# Ohmic and space-charge-limited asymptotes, and the punch-through voltage

**"A trap-free layer of doping $N$ and length $L$."** The layer fills $0<x<L$ between plane contacts, and everything depends on $x$ alone. The donors, of uniform density $N$, are all ionised. Electrons of density $n(x)$ are the sole mobile carriers, and no charge sits in traps. The permittivity $\varepsilon$ and the mobility $\mu$ are constants. The state is steady, current flows by drift, and diffusion is left out. These premises hold throughout.

**"The field."** Let $q>0$ be the elementary charge. The cathode is at $x=0$, the anode at $x=L$, and $V>0$ is the potential of the anode minus that of the cathode. Electrons drift towards $+x$, so the field component $E_x$ is negative. To work with positive quantities, put $F=-E_x$ and let $J$ be the magnitude of the current density. Gauss's law, $\varepsilon\,dE_x/dx=q(N-n)$, then becomes

$$\varepsilon\frac{dF}{dx}=q(n-N),\qquad J=qn\mu F,\qquad V=\int_0^L F\,dx. \tag{1}$$

In the steady state without recombination, $J$ is the same at every $x$.

**"An ohmic contact."** The phrase stands for a boundary condition. The cathode is taken as an unlimited reservoir of electrons, so $n\to\infty$ as $x\to0$. Since $J=qn\mu F$ is finite, this requires

$$F(0)=0. \tag{2}$$

The anode takes up each arriving electron, and neither contact adds a voltage drop.

## The two asymptotes

**"At low voltage the layer is a resistor."** If $n=N$ everywhere, (1) gives $dF/dx=0$, hence $F=V/L$ and

$$J_\Omega=\frac{qN\mu V}{L}. \tag{3}$$

A uniform field contradicts (2). Equation (3) therefore cannot solve the stated problem at any $V>0$. It has to be obtained as a limit, which is done below.

**"At high voltage the doping drops out."** Omit $N$ from (1) and eliminate $n=J/(q\mu F)$:

$$F\frac{dF}{dx}=\frac{J}{\varepsilon\mu}.$$

The left side is $\tfrac12\,d(F^2)/dx$. Integration from the cathode, with (2), gives

$$F(x)=\sqrt{\frac{2Jx}{\varepsilon\mu}},\qquad V=\frac23\sqrt{\frac{2J}{\varepsilon\mu}}\;L^{3/2}.$$

Squaring the voltage gives $V^2=8JL^3/(9\varepsilon\mu)$, which is the Mott-Gurney law:

$$J_{MG}=\frac98\,\frac{\varepsilon\mu V^2}{L^3}. \tag{4}$$

The density $n$ diverges as $x^{-1/2}$ at the cathode. This singularity is integrable, so the charge per area is finite. That the omission of $N$ is justified at high voltage is again a statement about a limit.

## One characteristic that contains both

**"The two regimes join smoothly."** To prove this, keep $N$. For a given $J$, define the field that would carry the current at $n=N$, and a length:

$$F_0=\frac{J}{qN\mu},\qquad \lambda=\frac{\varepsilon F_0}{qN}.$$

Let $u=F/F_0$ and $s=x/\lambda$. Current continuity gives $n/N=1/u$. Because $F_0/\lambda=qN/\varepsilon$, Gauss's law becomes

$$\frac{du}{ds}=\frac1u-1=\frac{1-u}{u},\qquad u(0)=0. \tag{5}$$

Separate the variables and integrate from the cathode to the point where the scaled field is $u$:

$$s=\int_0^u\frac{w\,dw}{1-w}=-u-\ln(1-u)\equiv g(u). \tag{6}$$

As $u\to1$, $g\to\infty$. A layer of finite length thus ends at a value below 1, and $0<u<1$ inside it. For the voltage, use $dx=\lambda\,ds$ and $ds=u\,du/(1-u)$:

$$V=F_0\lambda\int_0^{u}\frac{w^2\,dw}{1-w}=F_0\lambda\,h(u),\qquad h(u)=-u-\frac{u^2}{2}-\ln(1-u). \tag{7}$$

From here on $u$ denotes the value at the anode.

**"Eliminate the scaling length."** At the anode $L=\lambda g$, so $\lambda=L/g$ and $F_0=qNL/(\varepsilon g)$. Insert these into (7) and into $J=qN\mu F_0$:

$$V=V_0\,\frac{h}{g^2},\quad J=\frac{J_0}{g},\qquad V_0=\frac{qNL^2}{\varepsilon},\quad J_0=\frac{q^2N^2\mu L}{\varepsilon}. \tag{8}$$

This is the whole characteristic in parametric form, with $0<u<1$. At fixed $u$, doping, length and permittivity enter the voltage through $V_0$ alone, and the mobility does not enter it.

**"Each voltage has one current."** This needs $V$ to be monotonic in $u$. The series $-\ln(1-u)=\sum_{k\ge1}u^k/k$ gives

$$g=\sum_{k\ge2}\frac{u^k}{k},\qquad h=\sum_{k\ge3}\frac{u^k}{k}.$$

Multiplying $g$ by $u$ shifts its index by one, so

$$3h-2ug=\sum_{k\ge3}\left(\frac3k-\frac{2}{k-1}\right)u^k=\sum_{k\ge3}\frac{k-3}{k(k-1)}\,u^k>0. \tag{9}$$

The term $k=3$ vanishes and all later terms are positive. With $g'=u/(1-u)$ and $h'=u^2/(1-u)$,

$$\frac{d}{du}\ln\frac{h}{g^2}=\frac{u}{1-u}\left(\frac uh-\frac2g\right)=\frac{u\,(ug-2h)}{(1-u)\,gh}.$$

By (9), $2h>\tfrac43ug>ug$, so this derivative is negative. The voltage falls steadily as $u$ rises. The limits below show that it runs from infinity to zero, so each $V>0$ belongs to one $u$ and hence to one $J$.

**"The limits are the two asymptotes."** Divide $J$ from (8) by (3) and by (4), each taken at the same voltage:

$$\frac{J}{J_\Omega}=\frac gh,\qquad \frac{J}{J_{MG}}=\frac{8g^3}{9h^2}. \tag{10}$$

- For $u\to1$, $g\to\infty$ while $g-h=u^2/2$ stays finite. Hence $h/g\to1$ and $V=V_0(h/g)/g\to0$. This is the low-voltage end, and there $J/J_\Omega\to1$.
- For $u\to0$, the leading terms are $g\to u^2/2$ and $h\to u^3/3$. Hence $V/V_0\to4/(3u)\to\infty$ and $g^3/h^2\to9/8$. This is the high-voltage end, and there $J/J_{MG}\to1$.

The conflict between (2) and the uniform field is now resolved. The field does rise from zero at the cathode, over a distance set by $\lambda$. But $L/\lambda=g\to\infty$ as $V\to0$, so this region takes a vanishing share of the layer.

## The crossing and the punch-through voltage

**"The asymptotes cross."** Set (3) equal to (4):

$$\frac{qN\mu V}{L}=\frac98\,\frac{\varepsilon\mu V^2}{L^3}.$$

One root is $V=0$. Division by $\mu V/L$ gives the other:

$$V_x=\frac{8qNL^2}{9\varepsilon}=\frac89V_0. \tag{11}$$

The mobility cancels because both laws are proportional to it.

**"The layer punches through."** This phrase belongs to a different boundary condition. Replace the injecting cathode by a blocking contact, keep the polarity, and use the depletion approximation: $n=0$ for $0<x<W$, with a neutral, field-free layer beyond $W$ and no current. Gauss's law in (1) then reads $dF/dx=-qN/\varepsilon$, and $F(W)=0$ gives

$$F(x)=\frac{qN}{\varepsilon}(W-x),\qquad \int_0^W F\,dx=\frac{qNW^2}{2\varepsilon}.$$

Depletion reaches the far contact when $W=L$, at the potential drop

$$V_{PT}=\frac{qNL^2}{2\varepsilon}=\frac12V_0. \tag{12}$$

Here $V_{PT}$ is the total drop across the layer. The applied reverse bias at punch-through is smaller than $V_{PT}$ by the built-in potential of the blocking contact.

**"The ratio is a pure number."** Divide (11) by (12):

$$\boxed{\frac{V_x}{V_{PT}}=\frac{8/9}{1/2}=\frac{16}{9}}$$

Doping, length and permittivity cancel because both voltages are multiples of $V_0$.

**"Why 16/9 and not 1?"** Two factors separate the voltages: the amount of charge and its position. In the Mott-Gurney profile $F\propto\sqrt x$, so $V=\tfrac23F(L)L$. At $V_x$ this gives

$$\varepsilon F(L)=\frac{3\varepsilon V_x}{2L}=\frac43\,qNL.$$

The injected charge per area of the Mott-Gurney solution is therefore $4/3$ of the donor charge per area. In the depleted layer the largest field is $qNL/\varepsilon$, and the triangular profile gives a voltage of $\tfrac12$ times largest field times length. Thus

$$\frac{V_x}{V_{PT}}=\frac43\times\frac{2/3}{1/2}=\frac43\times\frac43=\frac{16}{9}.$$

One factor $4/3$ counts charge, and the other compares the shapes of the field profiles.

**"Beyond punch-through the layer is depleted."** For the injecting contact this is false at every voltage. Equation (5) gave $n/N=1/u$ with $u<1$, so $n>N$ throughout the layer. The electron density exceeds the doping both below and above $V_{PT}$. In the injecting structure $V_{PT}$ serves as a voltage scale and marks no event. At $V=V_{PT}$ the asymptotes stand in the ratio $J_{MG}/J_\Omega=V_{PT}/V_x=9/16$.

## What the current does at the crossing

**"Read the current off at the intersection."** The intersection lies below the characteristic. First, $h=g-u^2/2<g$, so (10) gives $J>J_\Omega$. Second,

$$\frac{d}{du}\ln\frac{g^3}{h^2}=\frac{u}{1-u}\left(\frac3g-\frac{2u}{h}\right)=\frac{u\,(3h-2ug)}{(1-u)\,gh}>0$$

by (9). Since $8g^3/(9h^2)$ starts from 1 at $u\to0$ and increases, $J>J_{MG}$.

**"Then add the two laws."** The sum overshoots. From (10),

$$\frac{J_\Omega+J_{MG}}{J}=\frac hg+\frac{9h^2}{8g^3}=1-\frac{u^2}{2g}+\frac{9h^2}{8g^3}.$$

This exceeds 1 if $9h^2>4u^2g^2$, that is, if $3h>2ug$, which is (9) once more. At every voltage, therefore,

$$\max(J_\Omega,J_{MG})<J<J_\Omega+J_{MG}. \tag{13}$$

At $V_x$ the asymptotes are equal, so the current lies between one and two times their common value. To find the factor, solve $h/g^2=8/9$. The root is $u=$ 0.7456, and (10) gives $J/J_\Omega=$ 1.805. At $V_{PT}$ the condition is $h/g^2=1/2$, with root $u=$ 0.9030 and $J/J_\Omega=$ 1.399. These four numbers hold for every layer that meets the premises, since (8) contains no other parameter.

The plot below shows the characteristic (8) and its two asymptotes in the units $V_0$ and $J_0$, in which no layer parameter remains to be fixed. The current runs above both asymptotes, approaching the ohmic line at low voltage and the Mott-Gurney line at high voltage. It passes the intersection at $V_x$ higher by the factor 1.80, and it shows no kink at $V_{PT}$.

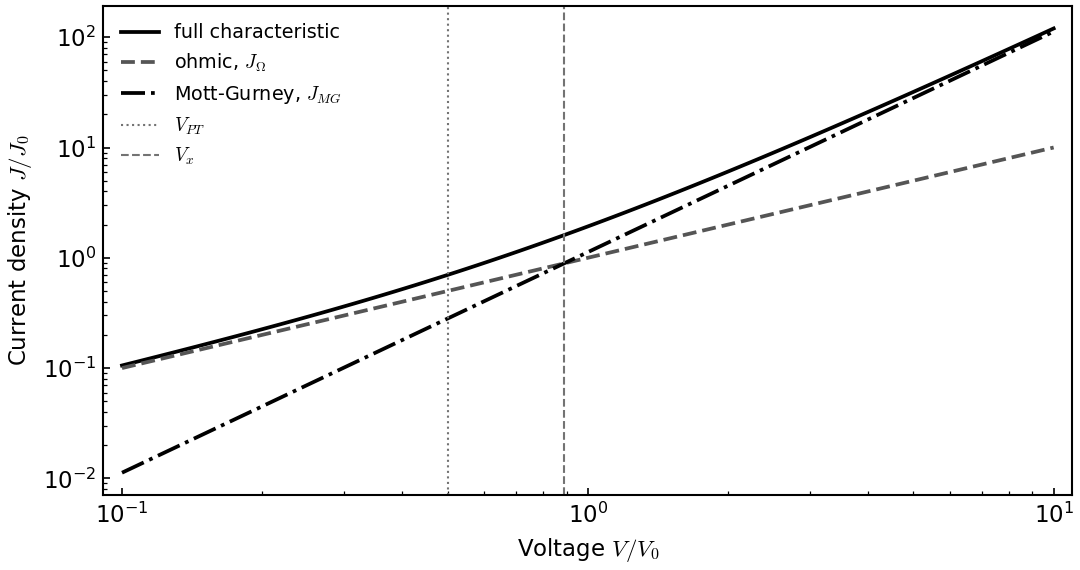

**"The crossover is where transit time meets relaxation time."** The relaxation time is $\tau=\varepsilon/(qN\mu)$. An electron crosses the layer in

$$t=\int_0^L\frac{dx}{\mu F}=\frac{\lambda}{\mu F_0}\int_0^u\frac{dw}{1-w}=-\tau\ln(1-u),$$

because $\lambda/F_0=\varepsilon/(qN)$. At $V_x$ this is 1.369 $\tau$. The Mott-Gurney profile alone would give $t=4L^2/(3\mu V)$, which at $V_x$ equals $\tfrac32\tau$. The two times are thus comparable at the crossing, and the factor between them follows from the field profile.

## A high-purity layer in numbers

**"Put in a 4H-SiC drift layer."** Take a model of a high-purity 4H-SiC layer with $L=$ 100 µm. Its donor density $N=$ 10¹² cm$^{-3}$, relative permittivity 10 and mobility $\mu=$ 1000 cm$^2$/(V s) are assumed parameters. The results are those of the model.

The common scale is $V_0=qNL^2/\varepsilon=$ 18.1 V. Equations (11), (12), (3) and (8) then give:

| Quantity | Value |
|---|---|
| Punch-through voltage $V_{PT}$ | 9.05 V |
| Crossing voltage $V_x$ | 16.1 V |
| Either asymptote at $V_x$ | 0.258 A/cm$^2$ |
| Current density $J$ at $V_x$ | 0.465 A/cm$^2$ |
| Electron density at the anode at $V_x$, $N/u$ | 1.34 × 10¹² cm$^{-3}$ |

With an injecting cathode, this layer at $V_x$ carries 1.80 times the current read off at the intersection of the asymptotes. With a blocking contact, it is fully depleted at a total drop of $9/16$ of $V_x$.